Dear colleague,

You can obtain the second-order energy of a closed-shell Hartree--Fock state from the first-order change of its density matrix. I derive this result, McWeeny's density-matrix perturbation theory, twice: first from two matrix conditions, then by making the energy of a determinant stationary. I then apply both routes to a heteroatom in a model surface dimer and set out what each assumes.

\section*{Premises and result}

Take $2n$ electrons in $n$ doubly occupied spatial orbitals, expanded in a finite orthonormal basis $\chi_\mu$ that does not depend on the perturbation. If $c_i$ are the orthonormal coefficient columns, $R=\sum_i c_ic_i^\dagger$ is the Hermitian projector on the occupied space, and the spin-summed density matrix is $2R$. The one-electron matrix is $h=h_0+\lambda h_1$, with $h_0$ and $h_1$ Hermitian and $\lambda$ real. The two-electron integrals $(\mu\nu|\rho\sigma)$ are independent of $\lambda$ and are written in chemists' order, with $\chi_\mu$ and $\chi_\rho$ conjugated. Define
\begin{equation}
G[X]_{\mu\nu}=\sum_{\rho\sigma}\bigl[2(\mu\nu|\rho\sigma)-(\mu\sigma|\rho\nu)\bigr]X_{\sigma\rho}.
\label{G}
\end{equation}
The Fock matrix and the electronic energy are
\begin{equation}
F=h+G[R],\qquad E=2\operatorname{Tr}(hR)+\mathrm{Tr}(R\,G[R]).
\label{E}
\end{equation}
The map $G$ is linear. The symmetries $(\mu\nu|\rho\sigma)=(\rho\sigma|\mu\nu)=(\nu\mu|\sigma\rho)^*$ give $G[X^\dagger]=G[X]^\dagger$ and $\mathrm{Tr}(Y\,G[X])=\mathrm{Tr}(X\,G[Y])$.

At $\lambda=0$ we have a self-consistent reference $R_0$ of energy $E_0$, which commutes with $F_0=h_0+G[R_0]$. I work in a basis that diagonalises both. Occupied orbitals carry the labels $i,j$, virtual ones $a,b$, and their eigenvalues of $F_0$ satisfy $\varepsilon_i\ne\varepsilon_a$. The labels $oo$, $ov$, $vo$, $vv$ denote the corresponding blocks of a matrix. A single block and the full matrix obtained by padding it with zeros share one symbol.

Put $R=R_0+\delta R$ in \eqref{E}. The two cross terms of the interaction are equal by the trace symmetry of $G$, so that, with nothing dropped,
\begin{equation}
E=E_0+2\lambda\,\mathrm{Tr}(h_1R_0)+2\operatorname{Tr}(F_0\,\delta R)
+2\lambda\,\mathrm{Tr}(h_1\,\delta R)+\mathrm{Tr}(\delta R\,G[\delta R]).
\label{dE}
\end{equation}
Numerical subscripts on $R$, $F$ and $E$ denote Taylor coefficients: $R=R_0+\lambda R_1+\lambda^2R_2+\dots$, and likewise for the others. If you measure a curvature $d^2E/d\lambda^2$ at $\lambda=0$, you therefore have $2E_2$.

There are four statements to prove. The first-order density has vanishing diagonal blocks,
\begin{equation}
(R_1)_{oo}=(R_1)_{vv}=0,\qquad R_1=x+x^\dagger,
\label{A}
\end{equation}
where $x$ is its $vo$ block. The diagonal blocks of the second-order density are
\begin{equation}
(R_2)_{oo}=-(R_1R_1)_{oo}=-x^\dagger x,\qquad
(R_2)_{vv}=+(R_1R_1)_{vv}=xx^\dagger.
\label{B}
\end{equation}
The amplitudes obey the coupled equations
\begin{equation}
x_{ai}=\frac{(h_1+G[R_1])_{ai}}{\varepsilon_i-\varepsilon_a},
\label{C}
\end{equation}
and the energy coefficients are
\begin{equation}
E_1=2\operatorname{Tr}(h_1R_0),\qquad E_2=\mathrm{Tr}(h_1R_1).
\label{D}
\end{equation}

\section*{First route: two matrix conditions, order by order}

Suppose that a family $R(\lambda)$ of Hermitian matrices passes through $R_0$, has a Taylor expansion, and satisfies the Hartree--Fock conditions
\begin{equation}
R^2=R,\qquad [F,R]=0.
\end{equation}
The terms in $\lambda$ and $\lambda^2$ of the first condition are
\begin{equation}
R_0R_1+R_1R_0=R_1,\qquad R_0R_2+R_2R_0+R_1R_1=R_2.
\label{idem}
\end{equation}
Since $R_0$ is the unit matrix on the occupied space and zero on the virtual space, the operation $X\mapsto R_0X+XR_0$ doubles the $oo$ block of $X$, removes the $vv$ block, and leaves the other two unchanged. The first equation of \eqref{idem} thus reads $2(R_1)_{oo}=(R_1)_{oo}$ in one diagonal block and $0=(R_1)_{vv}$ in the other. It puts no condition on the off-diagonal blocks, which are adjoints of each other because $R_1$ is Hermitian. This proves \eqref{A}.

It follows that $R_1R_1=x^\dagger x+xx^\dagger$, with the first term in the $oo$ block and the second in the $vv$ block. The diagonal blocks of the second equation of \eqref{idem} are
\begin{equation}
2(R_2)_{oo}+x^\dagger x=(R_2)_{oo},\qquad xx^\dagger=(R_2)_{vv},
\end{equation}
which proves \eqref{B}. Its off-diagonal blocks hold for any $(R_2)_{vo}$. You can read \eqref{B} as a count of electrons: to second order, $2\lambda^2\sum_{ai}|x_{ai}|^2$ of them leave the occupied space of the reference, and the same number enter its virtual space.

The commutator determines $x$. By the linearity of $G$, the first-order Fock matrix is $F_1=h_1+G[R_1]$, and the term in $\lambda$ of $[F,R]=0$ is
\begin{equation}
[F_0,R_1]+[F_1,R_0]=0.
\end{equation}
Both commutators have vanishing diagonal blocks. For the $ai$ element, use $(F_1R_0)_{ai}=(F_1)_{ai}$ and $(R_0F_1)_{ai}=0$ to find
\begin{equation}
(\varepsilon_a-\varepsilon_i)\,x_{ai}+(F_1)_{ai}=0.
\label{lin}
\end{equation}
The $ia$ element gives the complex conjugate of this equation. Division by $\varepsilon_i-\varepsilon_a$ proves \eqref{C}. The unknowns stand on both sides of \eqref{C}, because \eqref{G} gives
\begin{equation}
G[R_1]_{ai}=\sum_{bj}\Bigl\{\bigl[2(ai|jb)-(ab|ji)\bigr]x_{bj}
+\bigl[2(ai|bj)-(aj|bi)\bigr]x_{bj}^*\Bigr\}.
\end{equation}
We therefore have a linear system for the real and imaginary parts of $x$.

For the energy, insert $\delta R=\lambda R_1+\lambda^2R_2+\dots$ in \eqref{dE}. Since $F_0$ is diagonal and $R_1$ has no diagonal blocks, $\mathrm{Tr}(F_0R_1)=0$, and the term in $\lambda$ is $E_1$ of \eqref{D}. The term in $\lambda^2$ is
\begin{equation}
E_2=2\operatorname{Tr}(F_0R_2)+2\operatorname{Tr}(h_1R_1)+\mathrm{Tr}(R_1G[R_1]).
\label{E2long}
\end{equation}
The undetermined block $(R_2)_{vo}$ does not contribute to the first trace, again because $F_0$ is diagonal. From \eqref{B},
\begin{equation}
\mathrm{Tr}(F_0R_2)=\sum_{ai}(\varepsilon_a-\varepsilon_i)|x_{ai}|^2.
\end{equation}
Multiply \eqref{lin} by $x_{ai}^*$, sum over $a$ and $i$, and add the complex conjugate. Because $\mathrm{Tr}(F_1R_1)=2\operatorname{Re}\sum_{ai}x_{ai}^*(F_1)_{ai}$, the result is
\begin{equation}
2\operatorname{Tr}(F_0R_2)=-\mathrm{Tr}(F_1R_1)=-\mathrm{Tr}(h_1R_1)-\mathrm{Tr}(R_1G[R_1]).
\end{equation}
In \eqref{E2long} this cancels the interaction term and half of the term in $h_1$. What remains is $E_2=\mathrm{Tr}(h_1R_1)$, which completes the first proof.

\section*{Second route: a stationary determinant}

Now start again from \eqref{dE}, and describe the determinant by unconstrained coordinates. Write its $n$ occupied columns as an $oo$ block $A$ above a $vo$ block $B$. For a determinant close to the reference, $R_{oo}=AA^\dagger$ is close to the unit matrix, so $A$ is invertible. Multiplying the columns from the right by $A^{-1}$ leaves their span unchanged and brings them to the form
\begin{equation}
C=\begin{pmatrix}1\\ Z\end{pmatrix},\qquad Z=BA^{-1}.
\end{equation}
Each nearby occupied space has one such $Z$, and each $Z$ defines an occupied space. The columns of $C$ have the overlap matrix $1+Z^\dagger Z$, which is positive definite. With $M=(1+Z^\dagger Z)^{-1}$, the projector on their span is
\begin{equation}
R=CMC^\dagger=\begin{pmatrix}M&MZ^\dagger\\ ZM&ZMZ^\dagger\end{pmatrix}.
\end{equation}
Abbreviate $\hat Z=Z+Z^\dagger$. The geometric series $M=1-Z^\dagger Z+\dots$ gives
\begin{equation}
\delta R=\hat Z+ZZ^\dagger-Z^\dagger Z+O(Z^3).
\label{chart}
\end{equation}

At $\lambda=0$ the part of \eqref{dE} linear in $Z$ is $2\operatorname{Tr}(F_0\hat Z)$. It vanishes for all $Z$ precisely when $(F_0)_{vo}=0$, so a self-consistent reference is a stationary point of the energy. Collecting the remaining terms, we obtain
\begin{equation}
E=E_0+2\lambda\,\mathrm{Tr}(h_1R_0)+2\lambda\,\mathrm{Tr}(h_1\hat Z)+Q(Z)+O(Z^3,\lambda Z^2),
\label{EZ}
\end{equation}
with the real quadratic form
\begin{equation}
Q(Z)=2\sum_{ai}(\varepsilon_a-\varepsilon_i)|Z_{ai}|^2+\mathrm{Tr}(\hat Z\,G[\hat Z]).
\label{Q}
\end{equation}
Require the energy to stay stationary when $\lambda\ne0$. Differentiate \eqref{EZ} with respect to $Z_{ai}^*$ at fixed $Z_{ai}$. For any fixed matrix $X$ the derivative of $\mathrm{Tr}(X\hat Z)$ is $X_{ai}$, and the two factors $\hat Z$ in the interaction term contribute equally. Halving the result gives
\begin{equation}
\lambda(h_1)_{ai}+(\varepsilon_a-\varepsilon_i)Z_{ai}+G[\hat Z]_{ai}+O(Z^2,\lambda Z)=0.
\label{stat}
\end{equation}

Assume that $Q$ is nondegenerate as a form in the real and imaginary parts of $Z$. The energy is analytic in these variables and in $\lambda$, and its Hessian at the reference is that of $Q$. By the implicit function theorem, \eqref{stat} then has a unique solution near $Z=0$ for small $\lambda$, and this solution is analytic:
\begin{equation}
Z=\lambda x+\lambda^2y+O(\lambda^3).
\end{equation}
Substitution in \eqref{chart} gives
\begin{equation}
R_1=x+x^\dagger,\qquad R_2=y+y^\dagger+xx^\dagger-x^\dagger x.
\end{equation}
As $x$ and $y$ are $vo$ blocks, these expressions contain \eqref{A} and \eqref{B}. The term in $\lambda$ of \eqref{stat} is \eqref{C}.

Along this solution, $y$ and the remainder in \eqref{EZ} contribute to the energy at order $\lambda^3$ or higher. Hence $E_1=2\operatorname{Tr}(h_1R_0)$ and $E_2=W(x)$, where for any trial $vo$ block $z$
\begin{equation}
W(z)=Q(z)+2\operatorname{Tr}(h_1\hat z).
\label{W}
\end{equation}
The term in $\lambda$ of \eqref{stat} says that $W$ is stationary at $z=x$. In particular it is stationary under a change of scale: for real $s$, the function $W(sx)=Q(x)\,s^2+2\operatorname{Tr}(h_1R_1)\,s$ has zero slope at $s=1$. Therefore $Q(x)=-\mathrm{Tr}(h_1R_1)$, and
\begin{equation}
E_2=\mathrm{Tr}(h_1R_1)=-Q(x),
\end{equation}
which completes the second proof.

This route gives you an error formula as well. Since $W$ is a polynomial of second degree that is stationary at $x$,
\begin{equation}
W(z)=E_2+Q(z-x).
\label{bound}
\end{equation}
If $Q$ is positive definite, then $E_2\le0$, and any trial amplitude gives an upper bound $W(z)\ge E_2$ whose error is quadratic in $z-x$.

\section*{A heteroatom in a model surface dimer}

Consider an ethylene-like two-site model of a dimer on a semiconductor surface: two orthonormal dangling-bond orbitals share two electrons. The hopping matrix element is $-t$ with $t>0$. The nonzero repulsion integrals are $(11|11)=(22|22)=U$ and $(11|22)=(22|11)=V$, with $U\ge V\ge0$. I represent an isovalent heteroatom on site 1 by a shift $\lambda$ of that site's energy, at fixed $t$, $U$ and $V$. In the site basis,
\begin{equation}
h_0=\begin{pmatrix}0&-t\\-t&0\end{pmatrix},\qquad
h_1=\begin{pmatrix}1&0\\0&0\end{pmatrix},
\end{equation}
\begin{equation}
G[X]=\begin{pmatrix}UX_{11}+2VX_{22}&-VX_{12}\\-VX_{21}&UX_{22}+2VX_{11}\end{pmatrix}.
\end{equation}
The reference has the occupied orbital $|+\rangle=(1,1)^T/\sqrt2$ and the virtual orbital $|-\rangle=(1,-1)^T/\sqrt2$, so every element of $R_0$ is $1/2$. The diagonal elements of $F_0$ are equal and its off-diagonal element is $-t-V/2$, which makes the orbital gap $\Delta=2t+V$. There is a single amplitude, $x=u+\mathrm{i}v$, and
\begin{equation}
R_1=\begin{pmatrix}u&\mathrm{i}v\\-\mathrm{i}v&-u\end{pmatrix},\qquad
(h_1)_{-+}=\tfrac12,\qquad G[R_1]_{-+}=(U-V)u-Vx.
\end{equation}

On the first route, the imaginary part of \eqref{lin} is $2tv=0$. Its real part is $\kappa u+1/2=0$, with $\kappa=2t+U-V$. Thus
\begin{equation}
x=-\frac{1}{2\kappa},\qquad E_2=\mathrm{Tr}(h_1R_1)=-\frac{1}{2(2t+U-V)}.
\label{model}
\end{equation}
On the second route, with a trial amplitude $z=u+\mathrm{i}v$, equations \eqref{Q} and \eqref{W} give
\begin{equation}
Q=2\kappa u^2+4tv^2,\qquad W=2\kappa u^2+4tv^2+2u.
\end{equation}
The form $Q$ is positive definite, and the position and value of the minimum of $W$ reproduce \eqref{model}.

The population of the heteroatom site is $N_1=2R_{11}$, and the bond order is $p=R_{12}+R_{21}=R_{++}-R_{--}$. The first follows from \eqref{A} and the second from \eqref{B}:
\begin{equation}
N_1=1-\frac{\lambda}{\kappa}+O(\lambda^2),\qquad
p=1-\frac{\lambda^2}{2\kappa^2}+O(\lambda^3).
\label{obs}
\end{equation}
Raising the site energy thus drives charge off the site, and a small shift of either sign lowers the bond order. To second order $p=1-(N_1-1)^2/2$, a relation in which $t$, $U$ and $V$ do not appear.

You can check these expansions by minimising \eqref{E} directly. With $q=N_1-1$, a projector of rank one has $|R_{12}|=\sqrt{1-q^2}/2$. The phase of $R_{12}$ enters through the hopping term $-4t\,\mathrm{Re}\,R_{12}$, which is lowest for real positive $R_{12}$. Then
\begin{equation}
E(q)=\lambda(1+q)-2t\sqrt{1-q^2}+\frac{U+V}{2}+\frac{U-V}{2}\,q^2.
\end{equation}
This function is strictly convex, and its minimum is the root of
\begin{equation}
\lambda+\frac{2tq}{\sqrt{1-q^2}}+(U-V)q=0.
\label{full}
\end{equation}

Take the assumed model parameters $t=0.5$ eV, $U=1.5$ eV and $V=1.0$ eV, and an assumed shift $\lambda=0.3$ eV; the numbers that follow belong to this model. They give $\Delta=2$ eV, $\kappa=1.50$ eV and $E_2=-0.333\ \mathrm{eV}^{-1}$. Since $E_1=1$, the energy of relaxation is $E-E_0-\lambda$.
\begin{center}
\begin{tabular}{lcc}
 & From \eqref{model} and \eqref{obs} & From \eqref{full}\\ \hline
$N_1$ & $0.8000$ & $0.8026$\\
$p$ & $0.9800$ & $0.9803$\\
$E-E_0-\lambda$ (meV) & $-30.00$ & $-29.80$
\end{tabular}
\end{center}

If you drop $G[R_1]$ from \eqref{C}, you get the uncoupled amplitude $z_0=-1/(2\Delta)$, and the trace formula returns $-0.250\ \mathrm{eV}^{-1}$. The coupling multiplies the response by $\Delta/\kappa$, here 1.33; this factor exceeds one when $V>U/2$. The same uncoupled amplitude inserted in \eqref{W} gives $W(z_0)=-0.3125\ \mathrm{eV}^{-1}$. This lies above $E_2$, as \eqref{bound} requires, and closer to it than the uncoupled trace does.

The relaxation energy $E-E_0-\lambda$ is plotted against the shift $\lambda$ for $t=0.5$ eV, $U=1.5$ eV and $V=1.0$ eV. The parabola $E_2\lambda^2$ has the same curvature at $\lambda=0$ as the direct minimum from \eqref{full}, and falls below it as the shift grows in either direction. The uncoupled trace gives a parabola whose curvature is too small in magnitude by the factor $\Delta/\kappa$, so it underestimates the relaxation even for the smallest shifts.

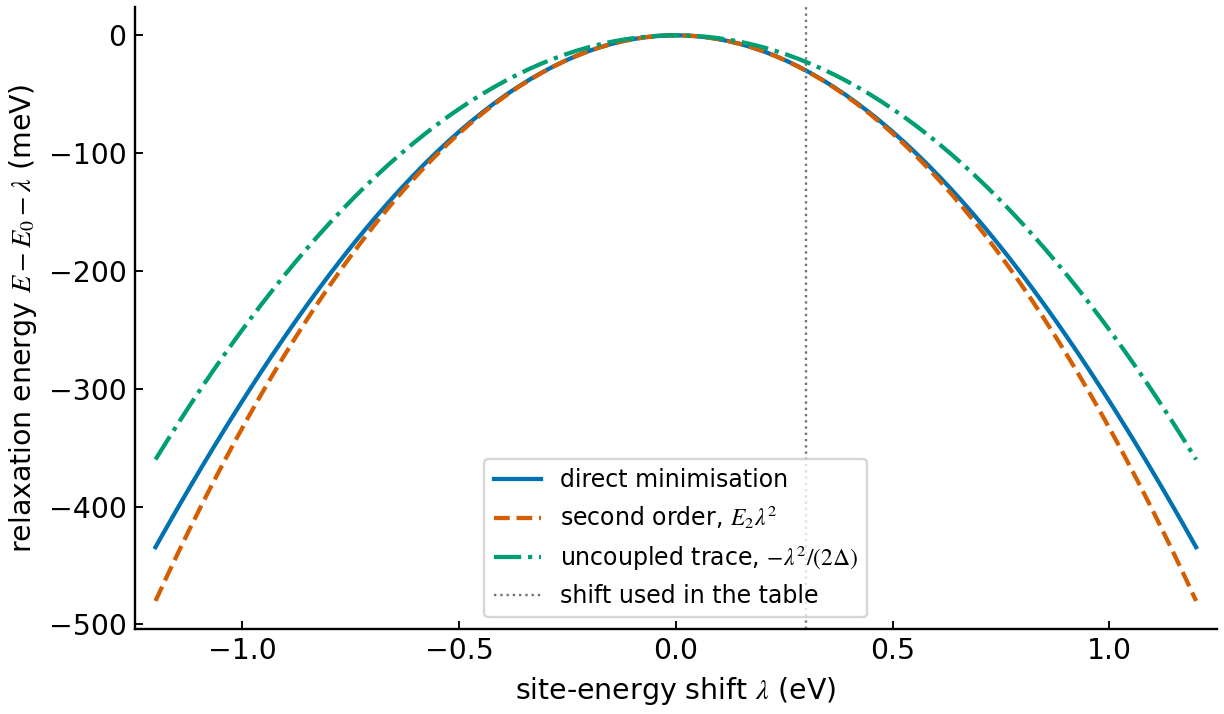

\section*{What each route assumes}

Both routes use a closed-shell determinant with the energy \eqref{E}, a self-consistent reference, and a basis and two-electron integrals that are independent of $\lambda$. Both take $h$ to be linear in $\lambda$, and both use the trace symmetry of $G$. Both need $\varepsilon_i\ne\varepsilon_a$ to write the amplitude equation as the quotient \eqref{C}. Neither divides by a difference between two occupied or two virtual energies, so degeneracies within either set are allowed.

The first route assumes that an expandable family of solutions exists, and deduces what its coefficients must satisfy. Equations \eqref{A} and \eqref{B} come from idempotency and Hermiticity, so they hold for any such family of projectors, whatever its energy. Equations \eqref{C} and \eqref{D} add the commutator condition. No step requires the reference to be a minimum, and no step fixes the sign of $E_2$.

The second route assumes that the energy is stationary among closed-shell determinants near the reference and that $Q$ is nondegenerate. Idempotency is built into its coordinates, and the existence, local uniqueness and analyticity of the solution are conclusions. The sign of $E_2$ and the upper bound need the further premise that $Q$ is positive definite.

The two sets of premises meet in the linear system \eqref{lin}. With $h_1=0$ it is the condition for $Q$ to be stationary, so it has a unique solution precisely when $Q$ is nondegenerate. An orbital gap does not ensure this. If you lift the restriction $U\ge V$ in the dimer and set $V=U+2t$, the gap $\Delta$ stays positive while $\kappa$ vanishes, and $\kappa u+1/2=0$ has no solution. At that point the form $Q$ of the second route is degenerate, and the expandable family assumed by the first does not exist.